# Permeation time lag of a membrane

**The annotated statement.** A membrane of thickness $L$ is initially empty. From $t=0$ its upstream face is held at concentration $c_0$ and its downstream face at zero. The amount transmitted per area then tends to

$$Q(t)\;\to\;\frac{Dc_0}{L}\left(t-\frac{L^2}{6D}\right).$$

The comments below supply the steps behind this line and its use.

---

**Comment 1. On "initially empty": the premises.**
The concentration $c(x,t)$ is the amount of dissolved gas per volume of solid, with $x=0$ upstream and $x=L$ downstream. Transport is one-dimensional, $D$ is constant, and there is no trapping or reaction. The flux $J=-D\,\partial c/\partial x$ counts positive towards downstream. For $t>0$,

$$\frac{\partial c}{\partial t}=D\frac{\partial^2 c}{\partial x^2},\qquad c(0,t)=c_0,\qquad c(L,t)=0 .$$

At the corner $x=0$, $t=0$ the initial value 0 and the boundary value $c_0$ disagree. The initial condition is therefore read in the mean-square sense: $\int_0^L c^2\,dx\to0$ as $t\to0^+$. For $t>0$ the solution is taken to be smooth up to both faces.

These conditions fix $c$. The difference $v$ of two solutions vanishes at both faces, so

$$\frac{d}{dt}\int_0^L v^2dx=-2D\int_0^L\left(\frac{\partial v}{\partial x}\right)^2dx\le 0 .$$

The integral of $v^2$ starts from zero, cannot grow and cannot be negative. Hence $v=0$.

**Comment 2. On the sine series: subtract the steady profile first.**
A sine series vanishes at both faces, while $c$ equals $c_0$ at $x=0$. The steady profile $c_0(1-x/L)$ carries the boundary values, so write $c=c_0(1-x/L)+w$. Then $w$ obeys the diffusion equation, vanishes at both faces and starts from $-c_0(1-x/L)$. Its initial sine coefficients are

$$b_n=-\frac{2c_0}{L}\int_0^L\left(1-\frac{x}{L}\right)\sin\frac{n\pi x}{L}\,dx=-\frac{2c_0}{n\pi}.$$

The integral follows by parts: the boundary term gives $L/(n\pi)$, and the remaining integral of $\cos(n\pi x/L)$ over the membrane is zero. Each sine mode decays as $q^{n^2}$, where

$$q(t)=e^{-\pi^2Dt/L^2}.$$

Therefore

$$c=c_0\left(1-\frac{x}{L}\right)-\frac{2c_0}{\pi}\sum_{n=1}^{\infty}\frac{1}{n}\sin\frac{n\pi x}{L}\;q^{n^2}.$$

For $t>0$ the factors $q^{n^2}$ make all termwise derivatives converge uniformly in $x$. As $t\to0^+$, Parseval's theorem gives the mean-square initial condition. By Comment 1 this is the solution.

**Comment 3. On the exit flux: where the alternating sign comes from.**
Differentiation at $x=L$ produces $\cos n\pi=(-1)^n$. The two minus signs, one from Fick's law and one from $b_n$, cancel:

$$J(L,t)=\frac{Dc_0}{L}\left[1+2\sum_{n=1}^{\infty}(-1)^n q^{n^2}\right].$$

For $0<q<1$ the terms alternate in sign and decrease in size, so the sum lies between $-q$ and 0. The bracket thus lies between $1-2q$ and 1. Two consequences follow: $|J(L,t)|<Dc_0/L$ for every $t>0$, and the exit flux stays below its steady value.

**Comment 4. On "integrate from zero": the series fails to converge at $t=0$.**
At $t=0$ the terms are $\pm1$, so termwise integration needs an argument. Start at $\varepsilon>0$. On $[\varepsilon,t]$ the terms are bounded by $q(\varepsilon)^{n^2}$, whose sum converges, so termwise integration is allowed. The omitted piece $\int_0^\varepsilon J\,dt'$ has magnitude at most $\varepsilon Dc_0/L$ and vanishes with $\varepsilon$. The integrated series is dominated by a multiple of $\sum 1/n^2$, so its limit may also be taken term by term. The result is

$$Q(t)=\frac{Dc_0}{L}t+\frac{2c_0L}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}\left(1-q^{n^2}\right).$$

**Comment 5. On the factor 6.**
Start from $\sum 1/n^2=\pi^2/6$. The even terms contribute one quarter of this sum and the odd terms three quarters. Hence

$$\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}=\left(\frac14-\frac34\right)\frac{\pi^2}{6}=-\frac{\pi^2}{12}.$$

The constant part of $Q$ is therefore $-c_0L/6$, and

$$Q(t)=\frac{Dc_0}{L}\left(t-\frac{L^2}{6D}\right)+r(t),\qquad r(t)=-\frac{2c_0L}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}q^{n^2}.$$

**Comment 6. On "tends to": from which side, and how fast.**
The series for $r$ also alternates with decreasing terms, which gives

$$0<r(t)<\frac{2c_0L}{\pi^2}\,e^{-\pi^2Dt/L^2}.$$

So $r\to0$, which proves the annotated statement. The curve lies above its asymptote. Since $dr/dt=J(L,t)-Dc_0/L<0$ by Comment 3, the gap shrinks steadily.

**Comment 7. On the meaning of the lag: it is not the stored amount divided by the flux.**
The steady profile stores $c_0L/2$ per area. Division by $Dc_0/L$ would give $L^2/(2D)$, three times the lag. To see where the rest goes, multiply the diffusion equation by $x$ and integrate by parts:

$$\frac{d}{dt}\int_0^L x\,c\,dx=D\left[x\frac{\partial c}{\partial x}-c\right]_0^L=Dc_0-L\,J(L,t).$$

Integration over time, with $\int_0^L xc\,dx\to0$ as $t\to0^+$ by the Cauchy–Schwarz inequality, gives

$$Q(t)=\frac{Dc_0}{L}t-\frac1L\int_0^L x\,c(x,t)\,dx .$$

At long times the last term becomes $c_0L/6$, which confirms Comment 5 without the series sum. The amount that has entered upstream is $Q$ plus the stored amount. It tends to

$$\frac{Dc_0}{L}\left(t+\frac{L^2}{3D}\right).$$

Of the stored $c_0L/2$, a part $c_0L/3$ is surplus intake and a part $c_0L/6$ is missing output. The lag records the missing output.

**Comment 8. On "the intercept gives $D$": which intercept.**
Let $s=Dc_0/L$ be the slope of the asymptote. It crosses the time axis at

$$\theta=\frac{L^2}{6D},\qquad\text{so}\qquad D=\frac{L^2}{6\theta}.$$

The intercept on the $Q$ axis is $-c_0L/6$. It contains $c_0$ and not $D$.

**Comment 9. On "the slope gives the permeability": the pressure is needed too.**
Let hydrogen dissolve as H₂ with Henry's law at the upstream face, $c_0=Sp$, where $p$ is the upstream pressure and $S$ the solubility. With zero downstream pressure, define the permeability $P$ as steady flux times thickness divided by $p$. Then

$$P=\frac{sL}{p}=DS,\qquad S=\frac{P}{D}=\frac{6s\theta}{Lp}.$$

Slope, intercept, thickness and pressure together determine $D$, $P$ and $S$.

**Comment 10. Numerical illustration: hydrogen through a silica window.**
Consider a model of a fused silica window, 1 mm thick and held at 700 K, with hydrogen at 100 kPa upstream and vacuum downstream. The assumed diffusivity at this temperature is 3 × 10⁻¹¹ m²/s, and the assumed solubility is 2 × 10⁻⁵ mol/(m³ Pa). All results below belong to this model.

The upstream concentration is $c_0=Sp=$ 2 mol/m³. The asymptote has

- lag $\theta=L^2/(6D)=$ 5556 s,
- slope $s=Dc_0/L=$ 6.00 × 10⁻⁸ mol/(m² s),
- permeability $P=DS=$ 6.00 × 10⁻¹⁶ mol/(m s Pa).

Now treat the model as an experiment with two readings of $Q$, computed from Comment 5 with six terms of the series for $r$:

| $t$ (s) | $Q$ (mol/m²) |
|---|---|
| 20000 | 8.6775 × 10⁻⁴ |
| 30000 | 0.0014667 |

The straight line through them has slope 5.990 × 10⁻⁸ mol/(m² s) and meets the time axis at 5513 s. Comments 8 and 9 then return $D=$ 3.023 × 10⁻¹¹ m²/s and $P=$ 5.990 × 10⁻¹⁶ mol/(m s Pa).

The recovered diffusivity is 0.78 % too high. The sign follows from Comment 6: the first reading lies above the asymptote, and the shrinking gap makes the secant less steep. Both effects move its time intercept to an earlier time, and a shorter lag means a larger $D$.

Time $t$ is the variable in the plot of $Q(t)$ and its asymptote for the model window, with $L=$ 1 mm, $D=$ 3 × 10⁻¹¹ m²/s and $c_0=$ 2 mol/m³ held fixed. The transmitted amount stays near zero at first, then bends upwards and approaches the asymptote from above. The asymptote itself crosses $Q=0$ at the lag $\theta$, where the true curve is already above zero.

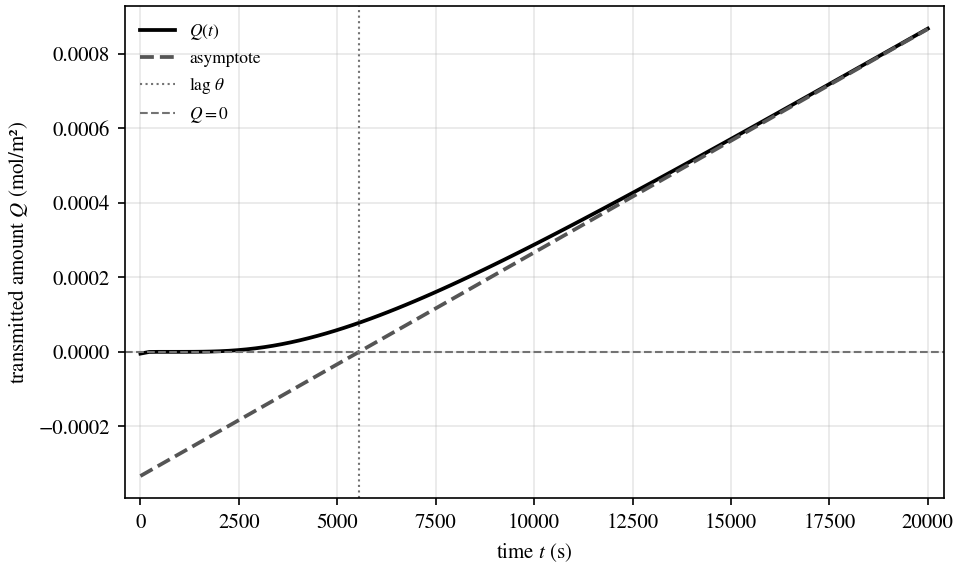

